# Velocity of a self-heating travelling current filament

In a vertical n-p-n protection device the current can gather in a narrow filament. If the filament's own heat makes conduction harder to sustain, the filament can travel steadily, and its speed and peak temperature follow from two wall conditions and one heat balance. At each **Predict** prompt, stop and write down an answer before reading on.

## 1. Premises and signs

The device is a long strip along $x$. Current flows vertically between two metal electrodes, each at one potential, so the same voltage $V$ acts at every $x$. Nothing varies along the strip's breadth $\ell$. The premises are:

1. **Two states.** Each position is either on, with a constant vertical current density $J$, or off, with zero current. One on-region of width $w$ exists, far from the strip ends. This is the filament.
2. **Wall law.** A thin wall separates on from off. It moves towards the off side with speed
$$u=\mu\,[V-V_{co}(T)],$$
where $T$ is the temperature at the wall. Negative $u$ means that the on-region retreats. The coefficient $\mu>0$ is a wall mobility, in metres per second per volt, and not a carrier mobility.
3. **Coexistence voltage.** At $V=V_{co}$ a wall stands still. With $\theta=T-T_0$ the rise above the starting temperature $T_0$,
$$V_{co}=V_0+b\,\theta,\qquad b>0.$$
4. **Heat.** The power per area $JV$ is deposited in a layer of depth $h$ and constant heat capacity per volume $c$. The heat capacity per area is $C=ch$. Heat stays where it is deposited. Section 7 relaxes this for flow along $x$.
5. **Drive.** An external source fixes the total current $I$.
6. **Fresh ground.** The strip ahead of the filament is at $T_0$.

The symbol $v$ denotes the filament's speed in the $+x$ direction. The front wall is on the right, the back wall on the left.

## 2. Two walls, one speed

**Predict.** Can the front run faster than the back?

The on-region carries the whole current, so $I=J\ell w$ and

$$w=\frac{I}{J\ell}.$$

The right side is constant, so $w$ is constant. Both walls therefore move to the right at the same speed $v$.

**Predict.** What is $u$ at each wall, in terms of $v$? Watch the sign at the back.

At the front the off side lies to the right. Motion to the right enlarges the on-region there, so $u=+v$. At the back the off side lies to the left. Motion to the right makes the on-region retreat there, so $u=-v$.

The front meets fresh ground, $\theta=0$. The back stands on ground that has been heated by some amount $\Delta T$. The wall law gives

$$\mu\,(V-V_0)=v,\qquad \mu\,(V-V_0-b\,\Delta T)=-v.$$

Subtracting the second from the first removes the voltage:

$$\boxed{2v=\mu b\,\Delta T}\tag{1}$$

Adding them removes the speed:

$$V=V_0+\tfrac12 b\,\Delta T.\tag{2}$$

The voltage thus sits midway between the coexistence voltages of the cold front and the hot back. The front sees too much voltage to stand still and advances. The back sees too little and retreats by the same amount per unit time.

## 3. How hot is the back wall?

**Predict.** For how long does a fixed point of the strip carry current?

The front reaches the point first, and the back arrives after the filament has moved by its own width. The point is on for the transit time

$$\tau=\frac{w}{v}.$$

In steady travel $V$ is constant. Without heat flow, the point obeys $C\,d\theta/dt=JV$ while it is on. Integrating from $\theta=0$ over the time $\tau$ gives

$$\boxed{\Delta T=\frac{JVw}{Cv}}\tag{3}$$

The same result follows from the whole profile. Let $\xi=x-vt$ be the position relative to the front, so that the filament occupies $-w<\xi<0$. A steady profile depends on $\xi$ alone, and then $\partial\theta/\partial t=-v\,d\theta/d\xi$. The heat balance becomes

$$-Cv\,\frac{d\theta}{d\xi}=JV,\qquad \theta(\xi)=-\frac{JV}{Cv}\,\xi .$$

The temperature rises linearly from front to back and reaches (3) at $\xi=-w$. Behind the filament it keeps that value.

**Predict.** If the filament moved twice as fast at the same $V$ and $w$, what would happen to $\Delta T$?

It would halve, by (3). Equation (1) says the opposite: a larger $\Delta T$ drives a larger $v$. The steady speed is the one at which both statements hold.

## 4. Closing the loop

Insert (3) into (1):

$$2v=\mu b\,\frac{JVw}{Cv}.$$

Multiply by $v/2$ and take the positive root, which belongs to motion to the right:

$$\boxed{v=\sqrt{\frac{\mu b\,JVw}{2C}}}\tag{4}$$

**Predict.** Which power of $JVw$ governs the temperature rise? The first power in (3) is tempting.

The speed in the denominator of (3) also depends on $JVw$. Use (1) in the form $\Delta T=2v/(\mu b)$:

$$\boxed{\Delta T=\sqrt{\frac{2JVw}{\mu b\,C}}}\tag{5}$$

At fixed $\mu$, $b$ and $C$ the rise grows as the square root of $JVw$, the filament power per unit breadth. If $w$ is fixed as well, more power heats the ground faster, but by (4) it also raises $v$ and so shortens the stay $\tau=w/v$.

Two checks on the meaning of (4):

- **Direction.** Exchanging left and right leaves the premises unchanged, apart from which side counts as fresh ground. A filament moving to the left has the same speed.
- **Sign of $b$.** For $b<0$ the combination of (1) and (3) would demand a negative $v^2$. No steadily travelling filament then exists under the remaining premises.

## 5. The voltage is not free

Equation (4) contains the voltage under load. The source fixes the current, so $V$ has to be found too.

**Predict.** Which earlier equation supplies it?

The front-wall condition gives $V=V_0+v/\mu$. Define

$$a=\frac{bJw}{2C}=\frac{bI}{2C\ell},$$

which has the dimension of a speed. Equation (4) squared reads $v^2=a\mu V$, so

$$v^2=a\mu V_0+a v.$$

This quadratic has one positive root:

$$\boxed{v=\frac a2+\sqrt{\frac{a^2}{4}+a\mu V_0}}\tag{6}$$

It expresses the speed through the current and the parameters of the device. Equations (4) and (6) agree when the $V$ in (4) is the voltage under load.

**Predict.** Double the current at fixed $J$. Does the speed rise by a factor $\sqrt2$, by less, or by more?

Doubling $I$ doubles $w$ and hence $a$. Equation (6) shows that $v$ increases with $a$, so $V=V_0+v/\mu$ increases as well. Since $v^2=a\mu V$, the square of the speed grows by more than a factor 2, and the speed by more than $\sqrt2$. By (1), $\Delta T$ grows by the same factor as $v$.

## 6. Does a disturbed filament return to this speed?

Let the speed vary in time while staying positive. The current still fixes $w$, so both walls share the speed $v(t)$, and (1) holds at each instant with $\Delta T(t)$ the rise at the back wall.

The ground now at the back wall was entered a time $\tau(t)$ ago, where

$$\int_{t-\tau}^{t}v(t')\,dt'=w.\tag{7}$$

Its temperature rise is the accumulated heat divided by $C$.

**Predict.** The voltage $V=V_0+v/\mu$ now varies during the heating. Can the heat integral still be done?

It can, because (7) supplies the integral of $v$:

$$\Delta T=\frac JC\int_{t-\tau}^{t}\left(V_0+\frac{v}{\mu}\right)dt'=\frac JC\left(V_0\tau+\frac w\mu\right).$$

With (1) this becomes

$$v(t)=a+k\,\tau(t),\qquad k=\frac{a\mu V_0}{w}.$$

Now write $\tau=\tau_0+\varepsilon(t)$ and $v=v_0+k\varepsilon(t)$, where $v_0$ and $\tau_0=w/v_0$ belong to steady travel. To first order in $\varepsilon$, (7) changes in two ways: the interval lengthens by $\varepsilon(t)$, and the speed within it changes. The two changes must cancel:

$$v_0\,\varepsilon(t)+k\int_{t-\tau_0}^{t}\varepsilon(t')\,dt'=0.$$

Try $\varepsilon\propto e^{zt/\tau_0}$ with complex $z$. For $z=0$ the left side would be $(v_0+k\tau_0)\,\varepsilon$, which is not zero, so $z=0$ is excluded. For $z\ne0$,

$$1+qz=e^{-z},\qquad q=\frac{v_0}{k\tau_0}=1+\frac{a}{k\tau_0}>1.$$

**Predict.** Could a root have $\mathrm{Re}\,z\ge0$? Compare the magnitudes of the two sides.

For $\mathrm{Re}\,z\ge0$ and $z\neq0$,

$$|1+qz|^2=1+2q\,\mathrm{Re}\,z+q^2|z|^2>1,\qquad |e^{-z}|\le1.$$

The two sides cannot be equal. Each exponential disturbance therefore has $\mathrm{Re}\,z<0$ and decays.

## 7. Letting heat flow along the strip

Now let the layer conduct along $x$ with thermal conductivity $\kappa$, still without heat loss through its faces. Put $D=\kappa/c$ and $p=JV/C$. In steady travel the heat balance is

$$D\theta''+v\theta'+p=0\quad(-w<\xi<0),\qquad D\theta''+v\theta'=0\quad\text{elsewhere}.$$

**Predict.** Which of the two walls changes its temperature?

Outside the filament the solutions are a constant and $e^{-v\xi/D}$. Behind it the exponential would grow without bound, so $\theta$ is constant there. Ahead of it the constant must vanish, so $\theta\propto e^{-v\xi/D}$. Temperature and heat flux are continuous at both walls. Hence $\theta'=0$ at $\xi=-w$ and $\theta'=-v\theta/D$ at $\xi=0$. The solution inside is

$$\theta(\xi)=\frac{pD}{v^2}-\frac{p\,\xi}{v}-\frac{pD}{v^2}\,e^{-v(\xi+w)/D}.$$

At the back this gives $pw/v$, the same as (3). At the front it gives $(pD/v^2)(1-e^{-vw/D})$, so conduction preheats the front.

Both wall conditions now contain a temperature rise, and their difference is $2v=\mu b\,(\theta_{\text{back}}-\theta_{\text{front}})$. With $s=vw/D$,

$$v^2=\frac{\mu b\,JVw}{2C}\,[1-\varphi(s)],\qquad \varphi(s)=\frac{1-e^{-s}}{s}.\tag{8}$$

Since $0<\varphi<1$ for $s>0$, conduction along the strip lowers the speed at a given voltage. Because $\varphi<1/s$, the correction vanishes as $s$ grows, and (4) returns.

## 8. A silicon protection device

Consider a model vertical n-p-n protection device in silicon. It carries 1 A in a strip of breadth $\ell=$ 100 µm, starting from 300 K. The following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| on-state current density $J$ | 5 × 10⁴ A/cm² |
| cold coexistence voltage $V_0$ | 40 V |
| its temperature coefficient $b$ | 0.04 V/K |
| wall mobility $\mu$ | 100 m/(s V) |
| heated depth $h$ | 5 µm |
| heat capacity per volume $c$ | 1.6 J/(cm³ K) |

**Predict.** In which order should the quantities be computed?

**Width and heat capacity.** The current gives $w=I/(J\ell)=$ 20.0 µm. The layer has $C=ch=$ 8.00 J/(m² K).

**Speed.** First, $a=bJw/(2C)=$ 25.0 m/s. Equation (6) then gives

$v=$ 329 m/s.

**Voltage.** The front wall requires $V=V_0+v/\mu=$ 43.3 V. Putting this voltage into (4) returns the same speed, 329 m/s.

**Temperature.** Equation (1) gives $\Delta T=2v/(\mu b)=$ 164 K, so the back wall is at 464 K. The transit time is $\tau=w/v=$ 60.8 ns, and heating at the power $JV$ for that time gives the same rise.

The temperature rise $\Delta T$ at the back wall is plotted against the speed $v$, once as the wall conditions (1) require it and once as the heat balance (3) supplies it, with the voltage held at 43.3 V, the width at 20.0 µm and the other parameters as in the table. The required rise grows with $v$ while the supplied rise falls, so the two curves cross only once, at 329 m/s and 164 K.

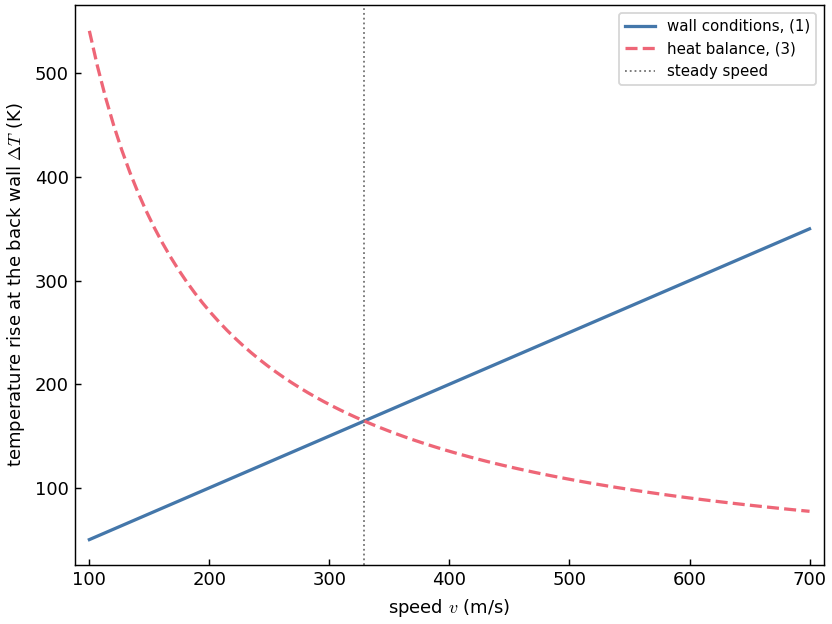

**Conduction along the strip.** The thermal conductivity of silicon is 130 W/(m K) (compiled value, Ioffe Institute; temperature not stated). With the assumed $c$, $D=\kappa/c=$ 0.812 cm²/s. At the speed just found, $s=$ 81.0 and $\varphi=$ 0.0123. Solving (8) at the same voltage gives 0.9938 times the speed without conduction.

**Predict.** Suppose the filament were pinned in place during a pulse of 200 ns. Would it end hotter or cooler than the travelling one?

In a pinned filament that heats uniformly, both walls have the same rise $\theta$. If they stand still by the wall law, $V=V_0+b\theta\ge V_0$. The heating rate is then at least $JV_0/C$, and after the pulse the rise is at least 500 K. This exceeds the travelling filament's $\Delta T$. In steady travel the filament covers 65.8 µm during the same time and spreads its heat over fresh ground.

**Doubling the current.** At 2.00 A and the same $J$, the width doubles. Equation (6) gives a speed of 473 m/s and (1) a rise of 236 K. Both are larger by the factor 1.438, which exceeds $\sqrt2$ as Section 5 requires.

These speeds and temperatures belong to the model with its assumed parameters. They hold while the filament is far from the strip ends and the ground ahead is fresh.